# How do I correct the photon-transfer gain when the pixels are capacitively coupled?

I am characterising an InSb array on a silicon readout. I take the gain $K$, in digital numbers (DN) per electron, from the slope of flat-field variance against mean signal. The pixels are capacitively coupled, so that a fraction $a$ = 1.5 % of a pixel's signal appears on each of its four nearest neighbours.

This coupling leaves a uniform image unchanged, so why should it change the gain I measure? How do I recover the true $K$ from flat fields? Would the same correction apply to charge that diffuses between pixels?

## Answer

The coupling replaces each pixel's signal by a weighted average of independent counts. This preserves the mean, but moves part of the shot variance into covariances between pixels. Adding those covariances back restores the full variance and the true $K$.

### Premises

1. **Array.** There are $M=L\times L$ pixels on a square lattice with periodic boundaries and $L\ge5$. Bold indices label sites or lags, sums run over the whole lattice unless stated otherwise, and $\mathbf e$ runs over the four nearest-neighbour vectors.

2. **Charge.** In one exposure, pixel $\mathbf r$ collects $N_{\mathbf r}$ electrons. The counts are independent Poisson variables with the common mean $\mu=\mu_d+\eta P$. Here $\mu_d$ is the mean dark count, $P$ the mean number of photons per pixel, and $\eta$ the probability that a photon yields one collected electron. Since a Poisson variance equals its mean,
$$\operatorname{Cov}(N_{\mathbf r},N_{\mathbf r'})=\mu\,\delta_{\mathbf r\mathbf r'}.\tag{1}$$

3. **Coupling.** Each pixel is a floating node with a constant capacitance $C_0$ to ground and $C_c$ to each nearest neighbour. No charge passes between nodes. $V_{\mathbf r}$ is the voltage change since reset, with its sign chosen so that collected charge counts as positive, and $q$ is the elementary charge.

4. **Readout.** The output is $y_{\mathbf r}=gV_{\mathbf r}+b_{\mathbf r}+n_{\mathbf r}$, with a common gain $g$ and fixed offsets $b_{\mathbf r}$. The read noise $n_{\mathbf r}$ has zero mean and is independent of the counts. Its covariance $\Gamma_n(\mathbf d)$ depends on the lag $\mathbf d$ but not on position or illumination. Different exposures are independent.

Angle brackets denote ensemble means. The prefix $\Delta$ means "illuminated minus dark" at equal exposure time, so $\Delta\mu=\eta P$.

### 1. The coupling is a normalised convolution

The charge on a node is the sum of the charges on the capacitor plates attached to it:

$$qN_{\mathbf r}=C_0V_{\mathbf r}+C_c\sum_{\mathbf e}\left(V_{\mathbf r}-V_{\mathbf r+\mathbf e}\right).$$

Insert a plane wave $V_{\mathbf r}\propto e^{i\mathbf k\cdot\mathbf r}$, where the components of $\mathbf k$ are multiples of $2\pi/L$. The right side multiplies it by $C_0[1+\beta s(\mathbf k)]$, with

$$\beta=\frac{C_c}{C_0},\qquad s(\mathbf k)=4-2\cos k_x-2\cos k_y\ge0.$$

This factor is positive, so each Fourier component can be divided by it. A product in Fourier space is a convolution on the lattice, and therefore

$$V_{\mathbf r}=\frac q{C_0}\sum_{\mathbf m}h_{\mathbf m}N_{\mathbf r-\mathbf m},\qquad H(\mathbf k)\equiv\sum_{\mathbf m}h_{\mathbf m}e^{-i\mathbf k\cdot\mathbf m}=\frac1{1+\beta s(\mathbf k)}.$$

The kernel $h$ is deterministic, because the capacitances fix it. Since $s(\mathbf 0)=0$, it is also normalised:

$$\sum_{\mathbf m}h_{\mathbf m}=H(\mathbf 0)=1.\tag{2}$$

The output is then

$$y_{\mathbf r}=K\sum_{\mathbf m}h_{\mathbf m}N_{\mathbf r-\mathbf m}+b_{\mathbf r}+n_{\mathbf r},\qquad K=\frac{gq}{C_0}.\tag{3}$$

By (2), this true gain $K$ is the output produced by one electron, summed over all pixels.

### 2. Mean and covariance

Average (3) and subtract the dark value. The offsets cancel, and (2) gives the mean signal

$$S\equiv\Delta\langle y_{\mathbf r}\rangle=K\,\Delta\mu\sum_{\mathbf m}h_{\mathbf m}=K\,\Delta\mu.\tag{4}$$

Next define $\Gamma(\mathbf d)=\operatorname{Cov}(y_{\mathbf r},y_{\mathbf r+\mathbf d})$. Covariance is bilinear and the read noise is independent of the counts, so

$$\Gamma(\mathbf d)=K^2\sum_{\mathbf m,\mathbf m'}h_{\mathbf m}h_{\mathbf m'}\operatorname{Cov}(N_{\mathbf r-\mathbf m},N_{\mathbf r+\mathbf d-\mathbf m'})+\Gamma_n(\mathbf d).$$

By (1), a term vanishes unless both counts belong to the same pixel, which requires $\mathbf m'=\mathbf m+\mathbf d$. Subtracting the dark covariance removes $\Gamma_n$ and the contribution of $\mu_d$, leaving

$$\Delta\Gamma(\mathbf d)=K^2\Delta\mu\,A(\mathbf d),\qquad A(\mathbf d)=\sum_{\mathbf m}h_{\mathbf m}h_{\mathbf m+\mathbf d}.\tag{5}$$

### 3. What the variance slope measures

The single-pixel shot variance is (5) at zero lag. Dividing it by (4) gives the slope of variance against mean:

$$K_{\rm app}=\frac{\Delta\Gamma(\mathbf 0)}S=K\sum_{\mathbf m}h_{\mathbf m}^2.\tag{6}$$

Parseval's theorem on the finite lattice states that

$$\sum_{\mathbf m}h_{\mathbf m}^2=\frac1M\sum_{\mathbf k}|H(\mathbf k)|^2.$$

For $\beta>0$ we have $0<H<1$ at every nonzero $\mathbf k$, so the sum is less than one and $K_{\rm app}<K$. The mean responds to $\mathbf k=\mathbf 0$, which the coupling passes unchanged. The variance collects all the spatial frequencies, and the others are attenuated.

An electron number inferred as $S/K_{\rm app}$ is consequently too large. The inferred quantum efficiency is too large by the same factor:

$$\eta_{\rm app}=\frac{S}{K_{\rm app}P}=\frac{\eta}{A(\mathbf 0)}.\tag{7}$$

### 4. Summing over lags restores the gain

Sum $A$ over all lags. For fixed $\mathbf m$, the index $\mathbf m+\mathbf d$ visits every site once, so the double sum factorises:

$$\sum_{\mathbf d}A(\mathbf d)=\sum_{\mathbf m}h_{\mathbf m}\sum_{\mathbf d}h_{\mathbf m+\mathbf d}=\Big(\sum_{\mathbf m}h_{\mathbf m}\Big)^2=1.$$

Hence $\sum_{\mathbf d}\Delta\Gamma(\mathbf d)=K^2\Delta\mu$, which is the shot variance that uncoupled pixels of gain $K$ would have. Dividing by (4),

$$\boxed{K=\frac1S\sum_{\mathbf d}\Delta\Gamma(\mathbf d)}\tag{8}$$

The sum includes zero lag and counts $\mathbf d$ and $-\mathbf d$ separately. The shape of $h$ did not enter, so (4), (5), (6) and (8) hold for any kernel that satisfies (2) and (3).

### 5. Nearest-neighbour coupling

To first order in $\beta$, the network has $H=1-\beta s$. We now adopt a kernel of this form, $H=1-as$, as the model, with $0<a\le1/6$. Reading off its Fourier coefficients gives

$$h_{\mathbf 0}=1-4a,\qquad h_{\mathbf e}=a,$$

and zero elsewhere. These five weights sum to one. To evaluate $A(\mathbf d)$, shift a copy of the kernel by $\mathbf d$ and multiply the overlapping weights:

| Lag type | Number of lags | Overlapping weights | $A(\mathbf d)$ |
|---|---|---|---|
| $(0,0)$ | 1 | each with itself | $(1-4a)^2+4a^2$ |
| $(1,0)$ | 4 | centre with arm, twice | $2a(1-4a)$ |
| $(1,1)$ | 4 | arm with arm, twice | $2a^2$ |
| $(2,0)$ | 4 | opposite arms, once | $a^2$ |

No other lag has an overlap. The 13 entries add up to

$$(1-4a)^2+8a(1-4a)+16a^2=[(1-4a)+4a]^2=1,$$

as step 4 requires. If $a$ is known, (6) gives the correction directly:

$$\boxed{K=\frac{K_{\rm app}}{(1-4a)^2+4a^2}=\frac{K_{\rm app}}{1-8a+20a^2}}\tag{9}$$

The flat fields also determine $a$. The nearest-neighbour correlation coefficient of the shot noise is

$$\rho=\frac{\Delta\Gamma(1,0)}{\Delta\Gamma(0,0)}=\frac{2a(1-4a)}{1-8a+20a^2},$$

which rises from $0$ to $1/2$ as $a$ goes from $0$ to $1/6$. Clearing the denominator gives $(20\rho+8)a^2-(8\rho+2)a+\rho=0$, whose discriminant is $4-16\rho^2$. The root that vanishes with $\rho$ is

$$a=\frac{\rho}{1+4\rho+\sqrt{1-4\rho^2}}.\tag{10}$$

### 6. Applying the sum to finite frames

Take two exposures at the same illumination and form $D_{\mathbf r}=(y^{(1)}_{\mathbf r}-y^{(2)}_{\mathbf r})/\sqrt2$. The offsets cancel, and because the exposures are independent, $D$ has zero mean and covariance $\Gamma$. With $\bar D$ its average over the frame, the sample covariance is

$$\hat\Gamma(\mathbf d)=\frac1M\sum_{\mathbf r}(D_{\mathbf r}-\bar D)(D_{\mathbf r+\mathbf d}-\bar D)=\frac1M\sum_{\mathbf r}D_{\mathbf r}D_{\mathbf r+\mathbf d}-\bar D^2.$$

Summing this over all $M$ lags gives zero, since the deviations from $\bar D$ sum to zero. The sample sum must therefore be restricted to a window.

The variance of the frame average is $\langle\bar D^2\rangle=M^{-1}\sum_{\mathbf d}\Gamma(\mathbf d)$. Together with (5) and step 4, this gives

$$\langle\Delta\hat\Gamma(\mathbf d)\rangle=K^2\Delta\mu\left[A(\mathbf d)-\frac1M\right].$$

For a window of $W<M$ lags that contains every lag with $A\ne0$, it follows that

$$K=\frac{\sum_{\text{window}}\langle\Delta\hat\Gamma(\mathbf d)\rangle}{(1-W/M)\,S}.\tag{11}$$

For the five-weight kernel, $W=13$ suffices.

### 7. Diffusion needs no such correction

Suppose that each electron generated in pixel $\mathbf j$ independently ends up in pixel $\mathbf r$ with probability $p_{\mathbf r-\mathbf j}$, where the probabilities sum to one. Let the generated counts $N_{\mathbf j}$ obey premise 2, and call the collected counts $N'_{\mathbf r}$.

For given $N_{\mathbf j}$ the sharing is multinomial. The conditional mean of $N'_{\mathbf r}$ is $\sum_{\mathbf j}p_{\mathbf r-\mathbf j}N_{\mathbf j}$, and the conditional covariance is $\sum_{\mathbf j}N_{\mathbf j}(p_{\mathbf r-\mathbf j}\delta_{\mathbf r\mathbf r'}-p_{\mathbf r-\mathbf j}p_{\mathbf r'-\mathbf j})$. The law of total covariance adds the covariance of the first to the mean of the second:

$$\operatorname{Cov}(N'_{\mathbf r},N'_{\mathbf r'})=\mu\sum_{\mathbf j}p_{\mathbf r-\mathbf j}p_{\mathbf r'-\mathbf j}+\mu\Big(\delta_{\mathbf r\mathbf r'}-\sum_{\mathbf j}p_{\mathbf r-\mathbf j}p_{\mathbf r'-\mathbf j}\Big)=\mu\,\delta_{\mathbf r\mathbf r'}.$$

The randomness of the sharing cancels the smoothing. The collected counts still have mean $\mu$ and obey (1), so the $a$ in (9) is the capacitive fraction, with no contribution from diffusion.

### 8. Numbers for your array

Model the InSb array with $a$ = 1.5 %, $L$ = 512 and $P$ = 50000 photons per pixel. Assume $C_0$ = 40 fF, $g$ = 50 DN/mV and $\eta$ = 0.9. The results belong to this model and its assumed parameters.

Equations (3) and (4) give $K$ = 0.2003 DN per electron and $S$ = 9012 DN. Equation (5) gives the covariances:

| Lag type | $A(\mathbf d)$ | $\Delta\Gamma$ per lag (DN²) | Total for the type (DN²) |
|---|---|---|---|
| $(0,0)$ | 0.8845 | 1596.43 | 1596.43 |
| $(1,0)$ | 0.0282 | 50.90 | 203.59 |
| $(1,1)$ | 0.000450 | 0.812 | 3.25 |
| $(2,0)$ | 0.000225 | 0.406 | 1.62 |

The single-pixel variance yields $K_{\rm app}$ = 0.1771 DN per electron, which is 11.55 % too low. Electron numbers inferred from it are 13.06 % too high, and (7) returns an apparent quantum efficiency of 1.018, greater than one.

The neighbour correlation is $\rho$ = 0.0319, from which (10) recovers $a$ = 1.50 %. For sample covariances, the finite-frame term in (11) is $W/M$ = 5.0 × 10⁻⁵.

The 13 covariances add up to 1804.9 DN². Dividing by $S$, as (8) prescribes, gives **$K$ = 0.2003 DN per electron**, the true gain of the model.

The coupling fraction $a$ is varied in the plot, which shows the gain inferred from one, five or all 13 lags of the five-weight kernel, divided by the true $K$; these ratios depend on no other parameter. The variance alone falls short by $8a-20a^2$, or 11.55 % for your array, and adding the four nearest-neighbour covariances reduces the shortfall to $12a^2$, or 0.27 %. The sum over all 13 lags returns $K$ at every $a$.

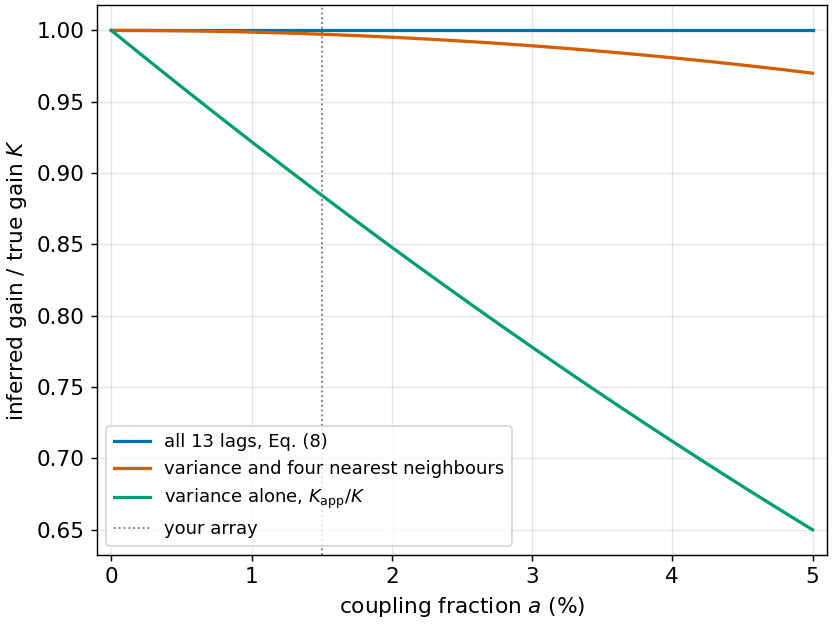

